\section{Premises and conventions}

The \emph{bright state} $|0\rangle$ is the vibrational state prepared at time $t=0$, for example one quantum of a bond stretch. It is an eigenstate, with energy $E_0$, of an uncoupled reference Hamiltonian. The anharmonic remainder of the Hamiltonian couples it to other reference states, which are sorted into \emph{tiers}: the first tier holds the states coupled directly to the bright state, the second holds the further states coupled to the first, and so on. With $a_n(t)$ the amplitude of state $|n\rangle$, the quantity sought is the survival probability $P_0(t)=|a_0(t)|^2$.

The derivation rests on three premises.
\begin{enumerate}
\item The reference states are orthonormal and the Hamiltonian is Hermitian and independent of time. Initially $a_0=1$ and all other amplitudes vanish.
\item The first tier is a single state $|1\rangle$, the \emph{doorway}, with energy $E_1$. It is coupled to the bright state by a real matrix element $v\neq0$. Section~\ref{sec:tiers} extends this to many states and many tiers.
\item The doorway is coupled by a real, constant matrix element $u\neq0$ to a flat continuum, meaning a set of closely spaced levels with constant density $\rho_c$ at all energies. The bright state has no direct coupling to this continuum.
\end{enumerate}

A \emph{width} $\Gamma$ is an energy, defined so that a population decays as $e^{-\Gamma t/\hbar}$. The rate is then $\Gamma/\hbar$, the lifetime is $\hbar/\Gamma$, and the amplitude evolves with a complex energy whose imaginary part is $-\Gamma/2$. The \emph{detuning} is $D=E_0-E_1$.

\section{The continuum gives the doorway a width}

Let $b_\epsilon$ be the amplitude of the continuum level at energy $\epsilon$. The Schr\"odinger equation reads
\begin{align}
i\hbar\,\dot a_0&=E_0a_0+v\,a_1,\label{eq:a0}\\
i\hbar\,\dot a_1&=E_1a_1+v\,a_0+u\rho_c\int b_\epsilon\,d\epsilon,\label{eq:a1full}\\
i\hbar\,\dot b_\epsilon&=\epsilon\,b_\epsilon+u\,a_1 .
\end{align}
The last equation, with $b_\epsilon(0)=0$, integrates to
\begin{equation}
b_\epsilon(t)=-\frac{iu}{\hbar}\int_0^t e^{-i\epsilon(t-t')/\hbar}\,a_1(t')\,dt' .
\end{equation}
Insert this in Eq.~\eqref{eq:a1full} and integrate over a symmetric energy band whose limits go to infinity. The exponential gives $2\pi\hbar\,\delta(t-t')$. This kernel is even in $t-t'$ and is centred on the end of the time interval, so half of its weight counts. The continuum term becomes $-i\pi u^2\rho_c\,a_1$, and
\begin{equation}
i\hbar\,\dot a_1=\Bigl(E_1-\frac{i\Gamma_1}{2}\Bigr)a_1+v\,a_0,
\qquad \Gamma_1=2\pi u^2\rho_c .
\label{eq:a1}
\end{equation}
Equations~\eqref{eq:a0} and \eqref{eq:a1} form a closed pair, in which the doorway leaks population at the rate $\Gamma_1/\hbar$.

\section{Self-energy of the bright state}

A Laplace transform turns the pair into algebraic equations. For $\mathrm{Im}\,E>0$ define
\begin{equation}
G_n(E)=\frac{1}{i\hbar}\int_0^\infty e^{iEt/\hbar}\,a_n(t)\,dt .
\end{equation}
Integration by parts shows that $i\hbar\,\dot a_n$ transforms into $EG_n-a_n(0)$. Direct integration shows that a term $Ze^{-iE_pt/\hbar}$ in $a_n$ transforms into $Z/(E-E_p)$. Each simple pole $E_p$ therefore describes one decaying component, with width $-2\,\mathrm{Im}\,E_p$ and with amplitude equal to the residue $Z$. The transformed equations are
\begin{equation}
(E-E_0)G_0-vG_1=1,\qquad
\Bigl(E-E_1+\frac{i\Gamma_1}{2}\Bigr)G_1-vG_0=0 .
\end{equation}
Solving the second for $G_1$ and inserting it in the first gives
\begin{equation}
G_0(E)=\frac{1}{E-E_0-\Sigma(E)},\qquad
\Sigma(E)=\frac{v^2}{E-E_1+i\Gamma_1/2}.
\label{eq:sigma}
\end{equation}
The \emph{self-energy} $\Sigma$ is the complex, energy-dependent correction to $E_0$ that carries the whole effect of the other states.

To find the poles, write $z=E-E_0$ and $w=D+i\Gamma_1/2$. Then $G_0=(z+w)/(z^2+wz-v^2)$, and the denominator vanishes at
\begin{equation}
z_\pm=\frac{w}{2}\Bigl(-1\pm\sqrt{1+4v^2/w^2}\Bigr),
\label{eq:roots}
\end{equation}
with the principal square root. Since $z_++z_-=-w$, the residues are $-z_-/(z_+-z_-)$ at $z_+$ and $z_+/(z_+-z_-)$ at $z_-$. For distinct roots,
\begin{equation}
a_0(t)=e^{-iE_0t/\hbar}\,
\frac{z_+e^{-iz_-t/\hbar}-z_-e^{-iz_+t/\hbar}}{z_+-z_-}.
\label{eq:amp}
\end{equation}

\section{The weak-coupling width}

Weak coupling is defined by
\begin{equation}
\eta=\frac{v^2}{|w|^2}=\frac{v^2}{D^2+\Gamma_1^2/4}\ll1 .
\end{equation}
The binomial series of the square root converges for $\eta<1/4$ and gives
\begin{equation}
z_+=\frac{v^2}{w}-\frac{v^4}{w^3}+\dots,\qquad z_-=-w-z_+ .
\label{eq:series}
\end{equation}
The residue at $z_-$ is $v^2/w^2$ to leading order, which has modulus $\eta$. Apart from corrections of order $\eta$ in amplitude, the bright state thus decays as a single exponential governed by $z_+$. The leading term of $z_+$ equals $\Sigma(E_0)$. Its real part shifts the level, and its imaginary part gives the weak-coupling width
\begin{equation}
\boxed{\;\Gamma_w=-2\,\mathrm{Im}\,\Sigma(E_0)=\frac{v^2\,\Gamma_1}{D^2+\Gamma_1^2/4}\;}
\label{eq:width}
\end{equation}
so that the decay rate is $k=\Gamma_w/\hbar$. Keeping the next term of Eq.~\eqref{eq:series} yields
\begin{equation}
-2\,\mathrm{Im}\,z_+=\Gamma_w\Bigl[1-\eta\,\frac{3D^2-\Gamma_1^2/4}{D^2+\Gamma_1^2/4}+O(\eta^2)\Bigr].
\end{equation}
The fraction lies between $-1$ and $3$, so the first relative correction is at most $3\eta$ in magnitude.

Equation~\eqref{eq:width} has two limits:
\begin{equation}
\Gamma_w=\frac{4v^2}{\Gamma_1}\quad(D=0),\qquad
\Gamma_w\simeq\frac{v^2}{D^2}\,\Gamma_1\quad(|D|\gg\Gamma_1).
\end{equation}
Far from resonance, a broader doorway speeds up the decay. On resonance, a broader doorway slows it down. The derivative $\partial\Gamma_w/\partial\Gamma_1$ has the sign of $D^2-\Gamma_1^2/4$, so at fixed $D\neq0$ the width peaks at $\Gamma_1=2|D|$, where it equals $v^2/|D|$.

\section{Damped beats on resonance}

Now let $v$ have any size and take $D=0$, with the energy origin at $E_0=E_1=0$. Differentiating Eq.~\eqref{eq:a0} and eliminating $a_1$ with Eq.~\eqref{eq:a1} gives
\begin{equation}
\ddot a_0+\frac{\Gamma_1}{2\hbar}\,\dot a_0+\frac{v^2}{\hbar^2}\,a_0=0,
\qquad a_0(0)=1,\quad \dot a_0(0)=0 .
\end{equation}
The solution is
\begin{equation}
a_0(t)=e^{-\Gamma_1t/4\hbar}\Bigl[\cos\Omega t+\frac{\Gamma_1}{4\hbar\Omega}\sin\Omega t\Bigr],
\qquad \hbar\Omega=\sqrt{v^2-\frac{\Gamma_1^2}{16}},
\end{equation}
and its derivative is
\begin{equation}
\dot a_0=-\frac{v^2}{\hbar^2}\,e^{-\Gamma_1t/4\hbar}\,\frac{\sin\Omega t}{\Omega}.
\end{equation}
For $|v|<\Gamma_1/4$, $\Omega$ is imaginary and the last factor is $\sinh(|\Omega|t)/|\Omega|$. At $|v|=\Gamma_1/4$ that factor is $t$. It is positive for $t>0$ in both cases, so $a_0$ falls monotonically from one towards zero.

For $|v|>\Gamma_1/4$, $\Omega$ is real. The survival probability then vanishes at intervals $\pi/\Omega$ and revives in between, under an envelope proportional to $e^{-\Gamma_1t/2\hbar}$. These are the damped beats: population returns from the doorway before the continuum has absorbed it, and $P_0$ is not a single exponential.

\section{Mean residence time at any coupling}

The time spent in state $n$ is $T_n=\int_0^\infty P_n\,dt$, where $P_n=|a_n|^2$. For an exponential decay $T_0$ equals the lifetime, and it remains defined when there are beats. With $q=a_0^*a_1$, Eqs.~\eqref{eq:a0} and \eqref{eq:a1} give
\begin{align}
\hbar\dot P_0&=2v\,\mathrm{Im}\,q,\\
\hbar\dot P_1&=-2v\,\mathrm{Im}\,q-\Gamma_1P_1,\\
\hbar\dot q&=\Bigl(iD-\frac{\Gamma_1}{2}\Bigr)q+iv\,(P_1-P_0).
\end{align}
The sum $P_0+P_1$ cannot grow, so neither pole has a positive imaginary part. A real root of $z^2+wz=v^2$ would require $z\Gamma_1=0$ and hence $v=0$, which is excluded. Both amplitudes therefore vanish at long times.

Integrate the three equations over all $t>0$ and write $Q=\int_0^\infty q\,dt$. The first gives $2v\,\mathrm{Im}\,Q=-\hbar$, and the second then gives $T_1=\hbar/\Gamma_1$. The third gives $Q=iv(T_1-T_0)/(\Gamma_1/2-iD)$, so that $2v\,\mathrm{Im}\,Q=\Gamma_w(T_1-T_0)$. Combining these results,
\begin{equation}
T_0=\frac{\hbar}{\Gamma_w}+\frac{\hbar}{\Gamma_1}=\frac{\hbar}{\Gamma_w}\,(1+\eta).
\end{equation}
Here $\Gamma_w$ stands for the expression in Eq.~\eqref{eq:width}, and no expansion in $v$ has been made. However strong the coupling, the mean decay rate $1/T_0$ stays below the doorway's own leak rate $\Gamma_1/\hbar$.

\section{Many tiers: a continued fraction}
\label{sec:tiers}

Replace the second and third premises by the following. There are $N$ tiers, and couplings act within a tier or between neighbouring tiers. Tier $n$ has the Hamiltonian matrix $H_n$. The coupling matrix $V_n$ has rows in tier $n-1$ and columns in tier $n$. Each state other than the bright state may leak into a separate flat continuum, and the argument leading to Eq.~\eqref{eq:a1} then gives tier $n$ a diagonal matrix of widths $\Gamma_n$.

With $G_n$ now a column vector, the transformed equation for tier $n\ge1$ is
\begin{equation}
\Bigl(E-H_n+\frac{i\Gamma_n}{2}\Bigr)G_n-V_n^\dagger G_{n-1}-V_{n+1}G_{n+1}=0,
\end{equation}
where $V_{N+1}=0$. The last tier can be solved in the form $G_N=g_NV_N^\dagger G_{N-1}$. If $G_{n+1}=g_{n+1}V_{n+1}^\dagger G_n$ holds, substitution gives $G_n=g_nV_n^\dagger G_{n-1}$ with
\begin{equation}
g_n=\Bigl[E-H_n+\frac{i\Gamma_n}{2}-V_{n+1}\,g_{n+1}V_{n+1}^\dagger\Bigr]^{-1}.
\end{equation}
By induction this holds down to $n=1$. The bright-state equation $(E-E_0)G_0-V_1G_1=1$ then reproduces the form of $G_0$ in Eq.~\eqref{eq:sigma}, with $\Sigma=V_1g_1V_1^\dagger$. For one state per tier, with energies $E_n$ and real couplings $v,v_2,v_3,\dots$, this is
\begin{equation}
\Sigma(E)=\cfrac{v^2}{E-E_1+\cfrac{i\Gamma_1}{2}-\cfrac{v_2^2}{E-E_2+\cfrac{i\Gamma_2}{2}-\cfrac{v_3^2}{E-E_3+\cdots}}}
\label{eq:cf}
\end{equation}
Each tier acts as the self-energy of the tier before it. The poles of $G_0$ and the residues of its simple poles follow from
\begin{equation}
E_p=E_0+\Sigma(E_p),\qquad Z=\frac{1}{1-\Sigma'(E_p)} .
\label{eq:pole}
\end{equation}
If $g_1$ is analytic at $E_0$, one pole approaches $E_0$ as $V_1\to0$. To second order in $V_1$ its width is again $\Gamma_w=-2\,\mathrm{Im}\,\Sigma(E_0)$.

\section{Local and total density of states}

For a first tier of several states, define $v^2=V_1V_1^\dagger$, the sum of the squared couplings, and the normalised doorway $|d\rangle=V_1^\dagger/v$. Then $\Sigma=v^2\langle d|g_1|d\rangle$. The recursion for $g_1$ contains no reference to the bright state: $g_1$ is the first-tier block of $(E-H')^{-1}$, where $H'$ is the Hermitian Hamiltonian of all the other states, continua included. Expanding in the eigenstates $|j\rangle$ of $H'$, with energies $\epsilon_j$, gives
\begin{equation}
\Sigma(E)=v^2\sum_j\frac{|\langle d|j\rangle|^2}{E-\epsilon_j}.
\end{equation}
As $E$ approaches the real axis from above, $\mathrm{Im}\,(E-\epsilon_j)^{-1}$ tends to $-\pi\delta(E-\epsilon_j)$. Hence
\begin{equation}
\boxed{\;\Gamma_w=2\pi v^2\rho_d(E_0),\qquad
\rho_d(E)=\sum_j|\langle d|j\rangle|^2\,\delta(E-\epsilon_j)\;}
\label{eq:local}
\end{equation}
The \emph{local density} $\rho_d$ weights each level by its share of the doorway. By completeness it integrates to one, however many levels exist. The \emph{total density} $\rho_{\rm tot}=\sum_j\delta(E-\epsilon_j)$ counts every level with weight one.

The total density does not determine the rate. To see this, replace the single doorway and its continuum by $M$ identical copies, each coupled to the bright state by $v/\sqrt M$. The total density grows by the factor $M$. The self-energy is a sum of $M$ terms, each $1/M$ of the original, so it is unchanged, and so is $P_0(t)$. If all levels near $E_0$ have the same weight $f$, Eq.~\eqref{eq:local} becomes $\Gamma_w=2\pi(fv^2)\rho_{\rm tot}(E_0)$, which is proportional to $\rho_{\rm tot}$ when the squared coupling per level, $fv^2$, is held fixed.

\section{Illustration: a model Si--H stretch on Si(111)}

Energies are quoted as wavenumbers, that is, divided by $hc$. The silicon transverse optical (TO) phonon is placed at 517~cm$^{-1}$ (compiled value at 300~K, Ioffe Institute). All other parameters are assumed, so the results belong to the model. No quanta are present initially besides the stretch, and the energy of a reference state is the sum of its quanta.

\begin{itemize}
\item The bright state is one stretch quantum at an assumed 2100~cm$^{-1}$.
\item The doorway holds three bend quanta, each an assumed 630~cm$^{-1}$, and one surface phonon. The phonon is assumed at 200~cm$^{-1}$ in case A and at 210~cm$^{-1}$ in case B. The assumed coupling is $v=0.5$~cm$^{-1}$, and the doorway has no direct leak, $\Gamma_1=0$.
\item In the second-tier state, one of the bend quanta has been replaced by a TO phonon and a phonon at an assumed 110~cm$^{-1}$. The assumed coupling is $v_2=5$~cm$^{-1}$. This state leaks into the phonon continuum with an assumed width $\Gamma_2=20$~cm$^{-1}$.
\end{itemize}

With $D_2=E_0-E_2$, Eq.~\eqref{eq:cf} at $E=E_0$ takes the single-doorway form $v^2/(D_{\rm eff}+i\Gamma_{\rm eff}/2)$, where
\begin{equation}
D_{\rm eff}=D-\frac{v_2^2D_2}{D_2^2+\Gamma_2^2/4},\qquad
\Gamma_{\rm eff}=\frac{v_2^2\,\Gamma_2}{D_2^2+\Gamma_2^2/4}.
\end{equation}
Equation~\eqref{eq:width} applies with these two quantities in place of $D$ and $\Gamma_1$. For $D=0$ it reduces to $\Gamma_w=v^2\Gamma_2/v_2^2$. The table lists the weak-coupling results, followed by the pole obtained by iterating Eq.~\eqref{eq:pole} from $E_0$, whose width is $\Gamma_p=-2\,\mathrm{Im}\,E_p$.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Case A & Case B\\
\hline
$D$ (cm$^{-1}$) & 10.0 & 0\\
$D_2$ (cm$^{-1}$) & 13.0 & 3.0\\
$D_{\rm eff}$ (cm$^{-1}$) & $8.79$ & $-0.69$\\
$\Gamma_{\rm eff}$ (cm$^{-1}$) & 1.86 & 4.59\\
$\rho_d(E_0)$ (per cm$^{-1}$) & 0.00378 & 0.127\\
$\Gamma_w$ (cm$^{-1}$) & 0.00595 & 0.200\\
$\hbar/\Gamma_w$ (ps) & 893 & 26.5\\
$\hbar/\Gamma_p$ (ps) & 904 & 26.1\\
$|Z|$ & 0.997 & 1.027\\
\hline
\end{tabular}
\end{center}

The weak-coupling width differs from the pole width by 1.2\% in case A and by 1.8\% in case B. The two cases have the same number of states, the same couplings and the same continuum. Moving one phonon by 10~cm$^{-1}$ brings the doorway into resonance, raises the local density at the stretch energy by a factor of 33.6, and shortens the model's weak-coupling lifetime from 893~ps to 26.5~ps.

A single deep minimum appears near the doorway resonance when $\hbar/\Gamma_w$ is plotted against the wavenumber of the surface phonon, with $v=0.5$~cm$^{-1}$, $v_2=5$~cm$^{-1}$, $\Gamma_2=20$~cm$^{-1}$ and all other mode wavenumbers held fixed. Case B lies close to the bottom, which the second tier shifts slightly away from $D=0$, while case A lies high on the flank. The number of states is the same along the whole curve, so the variation comes entirely from the local density $\rho_d(E_0)$.

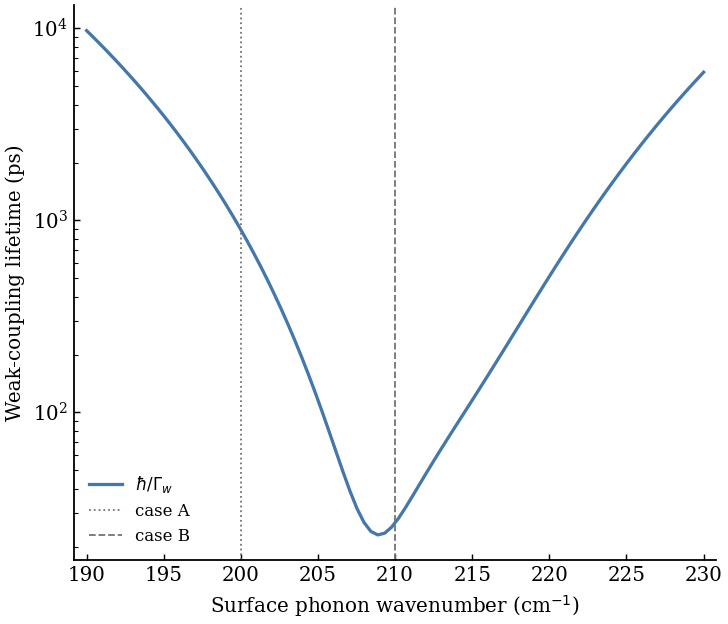

